# Secular equations in a non-orthogonal basis and the interleaving of their roots

## Problem and conventions

One electron has the self-adjoint Hamiltonian $\hat H$, bounded from below. Its wave function is sought as $\phi=\sum_{\mu=1}^{n}c_\mu\chi_\mu$ with linearly independent basis functions of finite energy. Define

$$H_{\mu\nu}=\langle\chi_\mu|\hat H|\chi_\nu\rangle,\qquad S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad R(c)=\frac{c^\dagger Hc}{c^\dagger Sc}.$$

$H$ and $S$ are Hermitian. Since $c^\dagger Sc=\langle\phi|\phi\rangle>0$ for $c\neq0$, $S$ is positive definite. Roots are numbered upwards and repeated by multiplicity. The exact levels $\varepsilon_1\le\varepsilon_2\le\dots$ are the discrete levels of $\hat H$ below its continuum, numbered in the same way, with orthonormal eigenfunctions $\psi_k$.

**To prove.**

1. $R$ is stationary at $c\ne0$ exactly when $(H-ES)c=0$ with $E=R(c)$. The condition for such a $c$ is $\det(H-ES)=0$.
2. This equation has $n$ real roots, and the solutions can be chosen with $c_i^\dagger Sc_j=\delta_{ij}$.
3. When one linearly independent function is added and $\hat H$ is kept,
$$E_k^{(n+1)}\le E_k^{(n)}\le E_{k+1}^{(n+1)},\qquad k=1,\dots,n.$$
4. $\varepsilon_k\le E_k^{(n)}$ for every $k\le n$ for which $\varepsilon_k$ exists.

Two consequences of the spectral theorem for $\hat H$ serve in part 4. First, $\langle\psi_k|\hat H|f\rangle=\varepsilon_k\langle\psi_k|f\rangle$ for every $f$ of finite energy. Second, if $f$ is orthogonal to $\psi_1,\dots,\psi_{k-1}$, then $\langle f|\hat H|f\rangle\ge\varepsilon_k\langle f|f\rangle$.

## First derivation: successive minima and common vectors

**Stationarity.** Replace $c$ by $c+\tau d$ with real $\tau$. With $E=R(c)$, the quotient rule gives

$$\left.\frac{dR}{d\tau}\right|_{0}=\frac{2\,\mathrm{Re}\,[d^\dagger(H-ES)c]}{c^\dagger Sc}.$$

If this vanishes for every $d$, it vanishes for $d$ and for $id$. The real and imaginary parts of $d^\dagger(H-ES)c$ are then both zero, so $(H-ES)c=0$. Conversely, this equation makes every derivative vanish. A non-zero solution requires $\det(H-ES)=0$. Multiplying the equation by $c^\dagger$ gives $E=c^\dagger Hc/c^\dagger Sc$, a real number over a positive one, so every root is real.

**A full set of solutions.** $R$ does not change when $c$ is rescaled, so take $c^\dagger Sc=1$. This set is closed and bounded because $S$ is positive definite, and the continuous function $R$ has a minimum on it. Call the minimiser $c_1$ and its value $E_1$.

Suppose $c_1,\dots,c_{k-1}$ are found, are $S$-orthonormal and solve the secular equations. Let $c_k$ minimise $R$ among the normalised vectors with $c_j^\dagger Sc=0$ for all $j<k$, and let $E_k$ be the minimum. The derivative vanishes for every $d$ in this subspace, so $d^\dagger(H-E_kS)c_k=0$ there. For the remaining directions $d=c_j$,

$$c_j^\dagger(H-E_kS)c_k=(E_j-E_k)\,c_j^\dagger Sc_k=0.$$

The two kinds of $d$ span all $n$ dimensions, hence $(H-E_kS)c_k=0$. Each minimum is taken over a smaller set than the one before, so $E_1\le E_2\le\dots\le E_n$.

With $C=(c_1,\dots,c_n)$ we have $C^\dagger SC=1$ and $C^\dagger HC=\mathrm{diag}(E_k)$. Therefore

$$\det(H-ES)=|\det C|^{-2}\prod_{k=1}^{n}(E_k-E),$$

and the list of roots is complete. For $v=\sum_k a_kc_k$ the quotient is a weighted mean,

$$R(v)=\frac{\sum_k|a_k|^2E_k}{\sum_k|a_k|^2}.$$

A vector built from some of the solutions thus has $R$ between the lowest and the highest of their roots.

**Interleaving.** A vector of the $n$-function problem is also a vector of the $(n+1)$-function problem, with a zero as its last coefficient and the same $R$. Two subspaces of an $(n+1)$-dimensional space share a non-zero vector if their dimensions add up to more than $n+1$.

- Take the span of solutions $1,\dots,k$ of the small problem (dimension $k$) and of solutions $k,\dots,n+1$ of the large one (dimension $n+2-k$). The sum is $n+2$. A common vector $v$ has $E_k^{(n+1)}\le R(v)\le E_k^{(n)}$.
- Take the span of solutions $k,\dots,n$ of the small problem (dimension $n-k+1$) and of solutions $1,\dots,k+1$ of the large one (dimension $k+1$). The sum is again $n+2$. A common vector $v$ has $E_k^{(n)}\le R(v)\le E_{k+1}^{(n+1)}$.

**Bound on the exact levels.** The functions belonging to $c_1,\dots,c_k$ span $k$ dimensions. Orthogonality to $\psi_1,\dots,\psi_{k-1}$ imposes $k-1$ linear conditions, so a non-zero $f$ in the span meets them all. Its mean energy is at least $\varepsilon_k$ by the spectral theorem and at most $E_k^{(n)}$ by the weighted mean. Hence $\varepsilon_k\le E_k^{(n)}$.

## Second derivation: orthonormalisation and a bordered determinant

**Secular equations.** The positive definite $S$ has a positive definite Hermitian square root. Put $y=S^{1/2}c$ and $\tilde H=S^{-1/2}HS^{-1/2}$. This matrix is Hermitian, so $\tilde H=U\Lambda U^\dagger$ with unitary $U$ and real $\Lambda=\mathrm{diag}(E_k)$. With $z=U^\dagger y$,

$$R=\frac{\sum_kE_k|z_k|^2}{\sum_k|z_k|^2},\qquad \frac{\partial R}{\partial z_k^*}=\frac{(E_k-R)z_k}{\sum_j|z_j|^2}.$$

Because $R$ is real, it is stationary exactly when all these derivatives vanish, that is, when $\Lambda z=Rz$. Going back through $U$ gives $\tilde Hy=Ry$, and multiplication by $S^{1/2}$ gives $Hc=RSc$. Moreover

$$\det(H-ES)=\det S\,\prod_{k=1}^{n}(E_k-E),$$

so there are $n$ real roots. The columns of $C=S^{-1/2}U$ are solutions, and $C^\dagger SC=U^\dagger U=1$.

**The added function.** Let $\phi_k$ be the orthonormal orbitals given by the columns of $C$. Subtract from $\chi_{n+1}$ its projection on them. The remainder is not zero, by linear independence; normalise it and call it $\chi_\perp$. A change of basis multiplies the secular determinant by a non-zero constant, so the roots may be found in the basis $\phi_1,\dots,\phi_n,\chi_\perp$. With $b_k=\langle\phi_k|\hat H|\chi_\perp\rangle$ and $w=\langle\chi_\perp|\hat H|\chi_\perp\rangle$ the determinant is, for $E$ different from every $E_k$,

$$\prod_{k=1}^{n}(E_k-E)\;f(E),\qquad f(E)=w-E+\sum_{k=1}^{n}\frac{|b_k|^2}{E-E_k}.$$

*Distinct $E_k$, all $b_k\ne0$.* Here

$$f'(E)=-1-\sum_k\frac{|b_k|^2}{(E-E_k)^2}<0.$$

Below $E_1$, $f$ falls from $+\infty$ to $-\infty$. It does so again between each pair of neighbouring $E_k$, and again above $E_n$. Each of these $n+1$ intervals contains one zero. The determinant is a polynomial of degree $n+1$, so these zeros are all its roots, and the interleaving is strict.

*Remaining cases.* Within a set of equal $E_k$, rotate the orbitals so that at most one of them has $b_k\neq0$. Every orbital with $b_k=0$ decouples and puts its $E_k$ into both lists of roots. The other orbitals fall under the first case; if none is left, the reduced large list holds the single root $w$ and the reduced small list is empty.

Let $N_n(x)$ be the number of roots below $x$. Interleaving is equivalent to

$$N_n(x)\le N_{n+1}(x)\le N_n(x)+1\quad\text{for all }x.$$

Putting a common root into both lists raises all three members equally, so the inequalities persist.

**Bound on the exact levels.** Add $\psi_1,\dots,\psi_k$ to the basis one at a time, leaving out any that already lies in the span. By the interleaving just proved, no step raises the $k$-th root. In the final space take an orthonormal basis that begins with $\psi_1,\dots,\psi_k$. Since $\langle\psi_j|\hat H|f\rangle=\varepsilon_j\langle\psi_j|f\rangle$, the matrix splits into $\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_k)$ and a block on functions orthogonal to these $\psi_j$. The roots of that block are at least $\varepsilon_k$. The $k$-th root of the final space is therefore $\varepsilon_k$, and $\varepsilon_k\le E_k^{(n)}$.

## What each route assumes

| | First derivation | Second derivation |
|---|---|---|
| Basis | finite, linearly independent | finite, linearly independent |
| Existence of solutions | a continuous function has a minimum on a closed bounded set | spectral theorem for Hermitian matrices, square root of $S$ |
| Interleaving | dimension count for subspaces | sign changes of $f(E)$, decoupling where $b_k=0$ |
| Equal roots | need no separate treatment | treated by rotation and counting |
| Exact levels | a trial function orthogonal to $k-1$ eigenfunctions | eigenfunctions added to the basis |

Both routes assume a Hermitian $H$ and the same $\hat H$ before and after the addition. For part 4 both assume that $\varepsilon_k$ is a discrete level below the continuum and that the matrix elements are those of $\hat H$ itself.

## Application: three attractive layers in a semiconductor stack

**Model.** Three identical thin layers lie at a spacing $a=$ 6 nm. One electron moves along the stacking axis, and each layer acts as an attractive delta potential of strength $g$. The effective mass is assumed to be $m=$ 0.1 $m_e$, and the binding energy of one isolated layer is assumed to be $B=$ 50 meV. Energies are counted from the edge of the continuum. The results are those of this model.

With $\kappa=mg/\hbar^2=\sqrt{2mB}/\hbar$, lengths are measured in $1/\kappa$ and energies in $\hbar^2\kappa^2/m=2B$. Then

$$\hat H=-\tfrac12\frac{d^2}{dx^2}-\sum_{l=1}^{3}\delta(x-x_l),\qquad \chi_j=e^{-|x-x_j|},$$

with spacing $D=\kappa a=$ 2.17. Each $\chi_j$ is normalised and is the bound orbital of its own layer, with energy $-\tfrac12$.

**Matrices.** The overlap at distance $r$ is $(1+r)e^{-r}$. Let $p=e^{-D}$, $s=S_{12}=S_{23}=(1+2D-D)p$ and $t=S_{13}=(1+2D)p^2$. In $H_{ij}$ the kinetic term and layer $j$ acting on $\chi_j$ give $-\tfrac12S_{ij}$; the other layers give $-\sum_{l\ne j}\chi_i(x_l)\chi_j(x_l)$. Hence

$$\begin{aligned}H_{11}=H_{33}&=-\tfrac12-p^2-p^4, & H_{22}&=-\tfrac12-2p^2,\\ H_{12}=H_{23}&=-\tfrac12s-p-p^3, & H_{13}&=-\tfrac12t-2p^2.\end{aligned}$$

**Three orbitals.** Mirror symmetry separates the problem. The odd solution $(1,0,-1)$ has

$$E=\frac{H_{11}-H_{13}}{1-t}.$$

The even solutions $(1,\rho,1)$ obey

$$[H_{11}+H_{13}-(1+t)E](H_{22}-E)=2(H_{12}-sE)^2,\qquad \rho=-\frac{2(H_{12}-sE)}{H_{22}-E}.$$

The lower even root has $\rho=$ 1.38, the upper one $\rho'=$ −1.49. They satisfy $2(1+t)+2s(\rho+\rho')+\rho\rho'=0$, which is their $S$-orthogonality.

**Fewer orbitals.** $\hat H$ keeps all three layers. The basis $\chi_1$ alone gives $E=H_{11}$. The basis $\chi_1,\chi_2$ gives

$$(H_{11}-E)(H_{22}-E)=(H_{12}-sE)^2.$$

**Exact levels.** Write $E=-q^2/2$ with $q>0$. The normalisable solution of $-\tfrac12\psi''+\tfrac12q^2\psi=\sum_l\psi(x_l)\delta(x-x_l)$ is

$$\psi(x)=\frac1q\sum_l\psi(x_l)e^{-q|x-x_l|}.$$

Setting $x=x_j$ gives three linear equations for the values $\psi(x_l)$. With $u=e^{-qD}$ their solutions are

$$q=1-u^2\ \text{(odd)},\qquad q=1+\tfrac12u^2\pm\tfrac12u\sqrt{u^2+8}\ \text{(even)}.$$

There are at most three bound levels. The matrix $M_{jl}=e^{-q|x_j-x_l|}/q$ must have an eigenvalue 1, and

$$v^\dagger Mv=\frac1\pi\int_{-\infty}^{\infty}\frac{\left|\sum_jv_je^{ikx_j}\right|^2}{k^2+q^2}\,dk$$

falls strictly as $q$ grows. Each of the three ordered eigenvalues of $M$ therefore passes 1 at most once. The three equations each have a positive root here, so the list is complete.

**Values in meV.**

| | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| $\chi_1$ | -51.31 | | |
| $\chi_1,\chi_2$ | -59.92 | -35.00 | |
| $\chi_1,\chi_2,\chi_3$ | -62.65 | -48.63 | -25.01 |
| exact | -63.41 | -48.64 | -26.78 |

Each root of a smaller basis lies between two neighbouring roots of the next larger one. Down each column the energy falls with every added orbital and stays above the exact level of the same index.

How do the interleaved roots move when the layer spacing changes? The plot shows the roots $E_k^{(n)}$ for the bases $\chi_1$, then $\chi_1,\chi_2$, then $\chi_1,\chi_2,\chi_3$ against $a$, with all three layers kept in $\hat H$ and with $m=$ 0.1 $m_e$ and $B=$ 50 meV held fixed. The roots draw together towards $-B$ as the layers move apart, but each root of a smaller basis stays between two neighbouring roots of the next larger one.

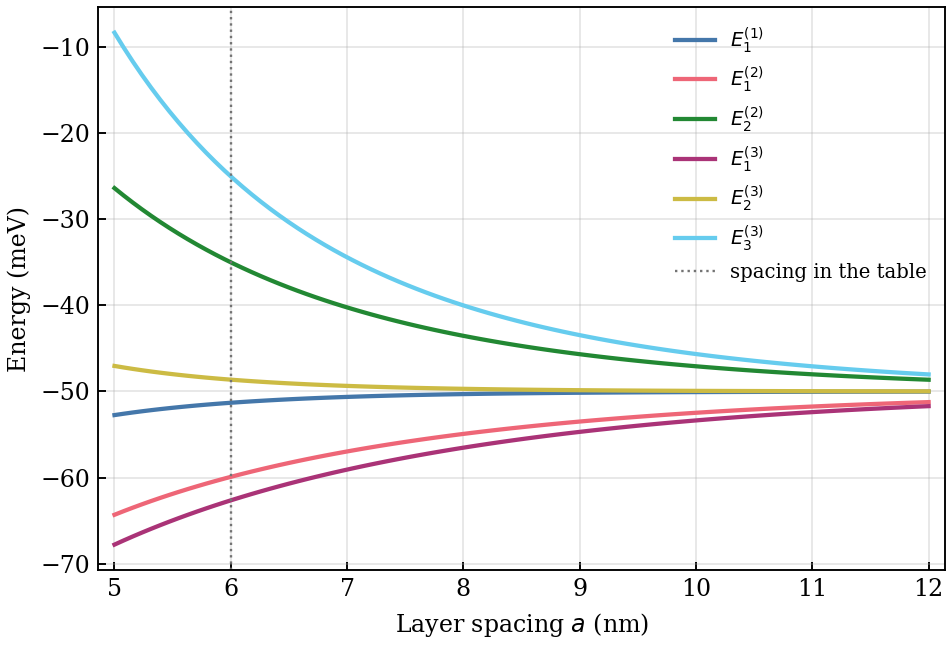

